# From zincblende to wurtzite elastic constants: comments on the Martin transformation

## The statement

**Comment 1. What is transformed.** SiC has a cubic form with the zincblende structure and a hexagonal form with the wurtzite structure. In zincblende all tetrahedra centred on one species have the same orientation. In wurtzite they have two orientations, which alternate along the hexagonal axis and differ by a half-turn about it. The transformation takes the three cubic constants $C_{11}, C_{12}, C_{44}$ and returns the five hexagonal constants of a crystal built from such twinned tetrahedra.

**Comment 2. Conventions.** Elastic constants are second derivatives of the energy density with respect to strain, taken at the unstressed state. Voigt indices are 1 = 11, 2 = 22, 3 = 33, 4 = 23, 5 = 13, 6 = 12, and shear strains are engineering strains, so $\varepsilon_4 = 2\varepsilon_{23}$. Capital $C$ without a superscript refers to the cubic axes, lower-case $c$ to the same cubic crystal in axes with direction 3 along [111], and $C^{w}$ to wurtzite with direction 3 along its hexagonal axis.

**Comment 3. The result.** The rotated constants are

$$c_{11}=\tfrac12(C_{11}+C_{12}+2C_{44}),\qquad c_{12}=\tfrac16(C_{11}+5C_{12}-2C_{44}),$$

$$c_{33}=\tfrac13(C_{11}+2C_{12}+4C_{44}),\qquad c_{13}=\tfrac13(C_{11}+2C_{12}-2C_{44}),$$

$$c_{44}=\tfrac13(C_{11}-C_{12}+C_{44}),\qquad c_{66}=\tfrac16(C_{11}-C_{12}+4C_{44}),$$

$$d=\tfrac{\sqrt2}{6}(C_{11}-C_{12}-2C_{44}).$$

The wurtzite constants follow as

$$C^{w}_{11}=c_{11}-\frac{d^2}{c_{44}},\quad C^{w}_{12}=c_{12}+\frac{d^2}{c_{44}},\quad C^{w}_{66}=c_{66}-\frac{d^2}{c_{44}},\quad C^{w}_{44}=c_{44}-\frac{d^2}{c_{66}},$$

with $C^{w}_{33}=c_{33}$ and $C^{w}_{13}=c_{13}$.

## First derivation: rotate the stiffness, then minimise the energy

**Comment 4. The rotation needs one set of sums.** In cubic axes the stiffness tensor is

$$C_{ijkl}=C_{12}\,\delta_{ij}\delta_{kl}+C_{44}(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})+H\sum_m\delta_{im}\delta_{jm}\delta_{km}\delta_{lm},$$

with $H=C_{11}-C_{12}-2C_{44}$. The first two terms are isotropic and keep their form under rotation. Take the new axes as the rows of

$$R=\begin{pmatrix}1/\sqrt2&-1/\sqrt2&0\\1/\sqrt6&1/\sqrt6&-2/\sqrt6\\1/\sqrt3&1/\sqrt3&1/\sqrt3\end{pmatrix}.$$

The last term then becomes $H\,G_{pqrs}$ with $G_{pqrs}=\sum_m R_{pm}R_{qm}R_{rm}R_{sm}$.

**Comment 5. The sums.** Direct multiplication gives

- $G_{1111}=G_{2222}=\tfrac12$ and $G_{3333}=\tfrac13$;
- $G_{1122}=\tfrac16$ and $G_{1133}=G_{2233}=\tfrac13$;
- $G_{1123}=\tfrac{\sqrt2}{6}$, $G_{2223}=-\tfrac{\sqrt2}{6}$ and $G_{3323}=0$.

The order of the indices does not matter, so $G_{2323}=G_{2233}$, $G_{1212}=G_{1122}$ and $G_{1312}=G_{1123}$. Sums with an odd number of indices 1 vanish, because the first two columns of $R$ differ only in the sign of their first entry and the third column has a zero there.

**Comment 6. Assembling the rotated constants.** Adding the isotropic terms gives

$$c_{11}=C_{12}+2C_{44}+\tfrac{H}{2},\quad c_{33}=C_{12}+2C_{44}+\tfrac{H}{3},\quad c_{12}=C_{12}+\tfrac{H}{6},$$

$$c_{13}=C_{12}+\tfrac{H}{3},\quad c_{44}=C_{44}+\tfrac{H}{3},\quad c_{66}=C_{44}+\tfrac{H}{6}.$$

These are the expressions of Comment 3. Three further entries survive: $c_{14}=d$, $c_{24}=-d$ and $c_{56}=d$, with $d=\tfrac{\sqrt2}{6}H$.

**Comment 7. What the twin changes.** A half-turn about direction 3 reverses directions 1 and 2. An entry changes sign if the indices 1 and 2 together occur an odd number of times in it. This holds for $c_{14}$, $c_{24}$ and $c_{56}$, and for none of the other nonzero entries. The two orientations therefore have stiffness matrices $\bar c+D$ and $\bar c-D$, where $\bar c$ is the hexagonal part and

$$D\varepsilon=d\,(\varepsilon_4,\,-\varepsilon_4,\,0,\,\varepsilon_1-\varepsilon_2,\,\varepsilon_6,\,\varepsilon_5).$$

**Comment 8. The energy of the pair.** Let the two orientations fill equal volumes and carry strains $\varepsilon+\delta$ and $\varepsilon-\delta$. Their mean is the applied strain $\varepsilon$. The mean energy density is

$$U=\tfrac14(\varepsilon+\delta)^{T}(\bar c+D)(\varepsilon+\delta)+\tfrac14(\varepsilon-\delta)^{T}(\bar c-D)(\varepsilon-\delta).$$

On expansion the terms $\varepsilon^{T}\bar c\,\delta$, $\varepsilon^{T}D\varepsilon$ and $\delta^{T}D\delta$ cancel, which leaves

$$U=\tfrac12\varepsilon^{T}\bar c\,\varepsilon+\tfrac12\delta^{T}\bar c\,\delta+\delta^{T}D\varepsilon.$$

With $\delta=0$ the twins share one strain and the constants are those of $\bar c$.

**Comment 9. The relaxation.** Let all six components of $\delta$ be free. If the cubic crystal is stable, $\bar c+D$ and $\bar c-D$ are positive definite, and so is their mean $\bar c$. The minimum is then unique and satisfies $\bar c\,\delta=-D\varepsilon$. With $c_{11}-c_{12}=2c_{66}$ the solution is

$$\delta_4=-\frac{d(\varepsilon_1-\varepsilon_2)}{c_{44}},\quad \delta_5=-\frac{d\,\varepsilon_6}{c_{44}},\quad \delta_6=-\frac{d\,\varepsilon_5}{c_{66}},\quad \delta_1=-\delta_2=-\frac{d\,\varepsilon_4}{2c_{66}},\quad \delta_3=0.$$

**Comment 10. Reading off the constants.** At the minimum the last two terms of $U$ add up to $\tfrac12\delta^{T}D\varepsilon$, so

$$U_{\min}=\tfrac12\varepsilon^{T}\bar c\,\varepsilon-\frac{d^2}{2}\left[\frac{(\varepsilon_1-\varepsilon_2)^2+\varepsilon_6^2}{c_{44}}+\frac{\varepsilon_4^2+\varepsilon_5^2}{c_{66}}\right].$$

The coefficient of $\varepsilon_1^2/2$ falls by $d^2/c_{44}$, and that of $\varepsilon_1\varepsilon_2$ rises by the same amount. The coefficient of $\varepsilon_6^2/2$ falls by $d^2/c_{44}$ and that of $\varepsilon_4^2/2$ by $d^2/c_{66}$. The bracket contains neither $\varepsilon_3$ nor $\varepsilon_1+\varepsilon_2$, so $c_{33}$, $c_{13}$ and the sum $c_{11}+c_{12}$ stay as they were. This is the stated result.

## Second derivation: share the stress, then average the strain

**Comment 11. Three cubic moduli.** This route uses neither the rotated stiffness matrix nor a minimisation. Define

$$\kappa=\tfrac13(C_{11}+2C_{12}),\qquad \mu'=\tfrac12(C_{11}-C_{12}),\qquad \mu=C_{44}.$$

Split the stress into its mean $\sigma_m$ and its deviator $s$. In cubic axes the diagonal part of $s$ produces strain through $2\mu'$ and the off-diagonal part through $2\mu$. The energy density under stress is therefore

$$W=\frac{\sigma_m^2}{2\kappa}+\frac{1}{4\mu'}\sum_m s_{mm}^2+\frac{1}{4\mu}\sum_{m\ne n}s_{mn}^2.$$

**Comment 12. Why three loadings suffice.** Let both orientations carry the same stress, and let the strain of the crystal be the mean of their strains. The mean compliance keeps the threefold axis of each tetrahedron. It is also unchanged by a half-turn, which exchanges the two orientations. It therefore has a sixfold axis and five independent constants. An axisymmetric stress, a shear in the basal plane and a shear that contains the axis determine them.

**Comment 13. Axisymmetric stress.** Let $n$ be the unit vector along [111]. The deviator of a stress that is axisymmetric about $n$ is proportional to $n_in_j-\tfrac13\delta_{ij}$. Its cubic diagonal entries vanish because $n_1^2=n_2^2=n_3^2=\tfrac13$. Only $\kappa$ and $\mu$ act, and both orientations respond alike. For axisymmetric strains the law is $\sigma=\kappa\theta I+2\mu e$, with $\theta$ the trace and $e$ the deviator of the strain. Stretching along the axis alone and then equally in the plane gives

$$C^{w}_{33}=\kappa+\tfrac43\mu,\qquad C^{w}_{13}=\kappa-\tfrac23\mu,\qquad C^{w}_{11}+C^{w}_{12}=2\kappa+\tfrac23\mu.$$

**Comment 14. Basal shear.** Apply the shear stress $\sigma_{12}=\tau$ in the hexagonal axes. The sum of the squares of all its tensor components is $2\tau^2$ in any axes. Its cubic diagonal entries are $2\tau R_{1m}R_{2m}$, that is $\tau(1,-1,0)/\sqrt3$, and their squares add up to $\tfrac23\tau^2$. The off-diagonal part holds the remaining $\tfrac43\tau^2$. Since the mean compliance is hexagonal, $W=\tau^2/(2C^{w}_{66})$, and

$$\frac{1}{C^{w}_{66}}=\frac{1}{3\mu'}+\frac{2}{3\mu}.$$

**Comment 15. Shear containing the axis.** Apply $\sigma_{23}=\tau$. The cubic diagonal entries are $2\tau R_{2m}R_{3m}$, that is $2\tau(1,1,-2)/\sqrt{18}$, and their squares add up to $\tfrac43\tau^2$. The off-diagonal part holds $\tfrac23\tau^2$. The half-turn reverses the sign of this stress and leaves $W$ the same, so

$$\frac{1}{C^{w}_{44}}=\frac{2}{3\mu'}+\frac{1}{3\mu}.$$

**Comment 16. The two forms agree.** In the moduli of Comment 11,

$$c_{44}=\tfrac13(2\mu'+\mu),\qquad c_{66}=\tfrac13(\mu'+2\mu),\qquad d=\tfrac{\sqrt2}{3}(\mu'-\mu).$$

Multiplying out gives $c_{44}c_{66}-d^2=\mu\mu'$. Hence

$$c_{66}-\frac{d^2}{c_{44}}=\frac{\mu\mu'}{c_{44}}=\frac{3\mu\mu'}{2\mu'+\mu},\qquad c_{44}-\frac{d^2}{c_{66}}=\frac{\mu\mu'}{c_{66}}=\frac{3\mu\mu'}{\mu'+2\mu}.$$

These are the values of Comments 14 and 15. The axisymmetric constants of Comment 13 equal $c_{33}$, $c_{13}$ and $c_{11}+c_{12}$. Together with $C^{w}_{11}-C^{w}_{12}=2C^{w}_{66}$ they give $C^{w}_{11}$ and $C^{w}_{12}$, which completes the second derivation.

## A worked model

**Comment 17. Numbers.** Take a model zincblende crystal with assumed constants $C_{11}$ = 380 GPa, $C_{12}$ = 140 GPa and $C_{44}$ = 240 GPa. The results below belong to this model and are not data for SiC. The coupling is $d$ = −56.6 GPa. The last column anticipates the constraint of Comment 21.

| Constant | Common strain (GPa) | Free relaxation (GPa) | Shared basal strain (GPa) |
|---|---|---|---|
| 11 | 500 | 480 | 480 |
| 12 | 100 | 120 | 120 |
| 13 | 60.0 | 60.0 | 60.0 |
| 33 | 540 | 540 | 540 |
| 44 | 160 | 144 | 160 |
| 66 | 200 | 180 | 180 |

Free relaxation lowers both shear constants by the same fraction, $d^2/(c_{44}c_{66})$, here 10.0 percent.

## What each route assumes

**Comment 18. Shared premises.** Both routes assume linear elasticity about an unstressed state, regular tetrahedra, and equal volumes of the two orientations. Both give each tetrahedron the stiffness of the cubic crystal, turned with it. The order of the orientations along the axis enters neither calculation. The premises therefore give the same constants for any stacking in which the two orientations fill equal volumes.

**Comment 19. The premise special to each route.** The first route fixes the mean strain and lets the strain difference relax in all six components. The second assumes equal stress in the two orientations. These premises are equivalent. The stresses are $\sigma^{\pm}=(\bar c\pm D)(\varepsilon\pm\delta)$, so

$$\frac{\partial U}{\partial\delta}=\bar c\,\delta+D\varepsilon=\tfrac12(\sigma^{+}-\sigma^{-}).$$

The energy is stationary where the stresses agree. The two derivations are independent as calculations, but they describe the same physical model.

**Comment 20. Bounds from the first route.** Suppose some linear constraint restricts $\delta$. The minimum of $U$ cannot then fall below the free minimum, and it cannot exceed the value at $\delta=0$, which a linear constraint permits. Under the shared premises each shear constant therefore lies between its freely relaxed value and its common-strain value.

The two bounds on each shear constant touch where $d=0$, at $C_{44}=\tfrac12(C_{11}-C_{12})$ = 120 GPa, and separate on either side. They are plotted against $C_{44}$ for the model crystal of Comment 17, with $C_{11}$ = 380 GPa and $C_{12}$ = 140 GPa held fixed.

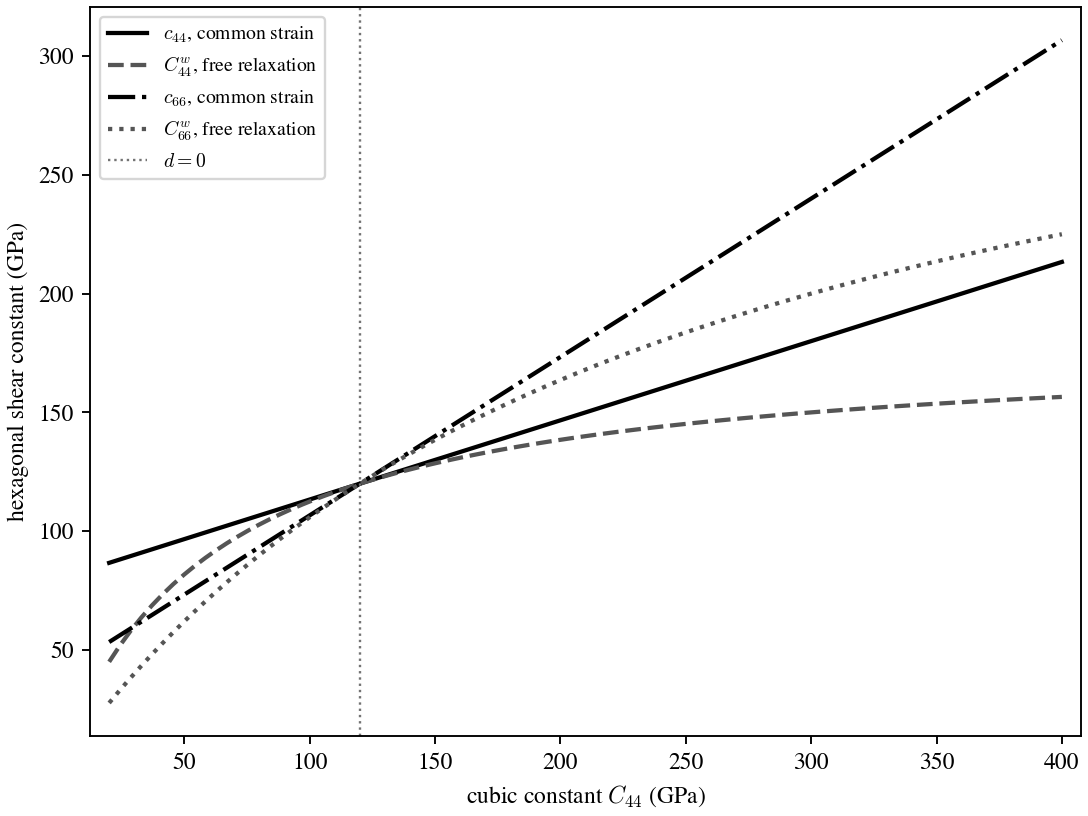

**Comment 21. The softening of $C_{44}$ needs a basal mismatch.** Let the orientations form uniform layers that share their basal strain, so that $\delta_1=\delta_2=\delta_6=0$. The coupling term shrinks to $d(\varepsilon_1-\varepsilon_2)\delta_4+d\,\varepsilon_6\delta_5$. Minimisation gives the same $C^{w}_{11}$, $C^{w}_{12}$ and $C^{w}_{66}$ as before. The strains $\varepsilon_4$ and $\varepsilon_5$ no longer couple to any free component, so the 44 constant stays at $c_{44}$. The correction $-d^2/c_{66}$ thus rests on the freedom of the two orientations to strain differently in the basal plane.

## Consequences

**Comment 22. Two tests on hexagonal constants.** Three inputs give five outputs, so two relations must hold among the outputs. The formulas of Comments 13 to 15 give

$$C^{w}_{11}+C^{w}_{12}=C^{w}_{13}+C^{w}_{33},\qquad \frac{2}{C^{w}_{66}}-\frac{1}{C^{w}_{44}}=\frac{2}{C^{w}_{33}-C^{w}_{13}}.$$

A set of hexagonal constants that violates either relation cannot come from this transformation.

**Comment 23. The way back.** For a set that satisfies both relations, the cubic moduli are

$$\mu=\tfrac12(C^{w}_{33}-C^{w}_{13}),\qquad \kappa=\tfrac13(C^{w}_{33}+2C^{w}_{13}),\qquad \frac{1}{\mu'}=\frac{3}{2C^{w}_{44}}-\frac{1}{2\mu}.$$

**Comment 24. Stability carries over.** The cubic crystal is mechanically stable if $\kappa$, $\mu$ and $\mu'$ are positive. Then $C^{w}_{44}$, $C^{w}_{66}$ and $C^{w}_{11}+C^{w}_{12}$ are positive, and

$$(C^{w}_{11}+C^{w}_{12})\,C^{w}_{33}-2(C^{w}_{13})^2=6\kappa\mu>0.$$

These are the stability conditions of a hexagonal crystal. Within the stated premises, a stable zincblende crystal therefore yields a stable set of wurtzite constants.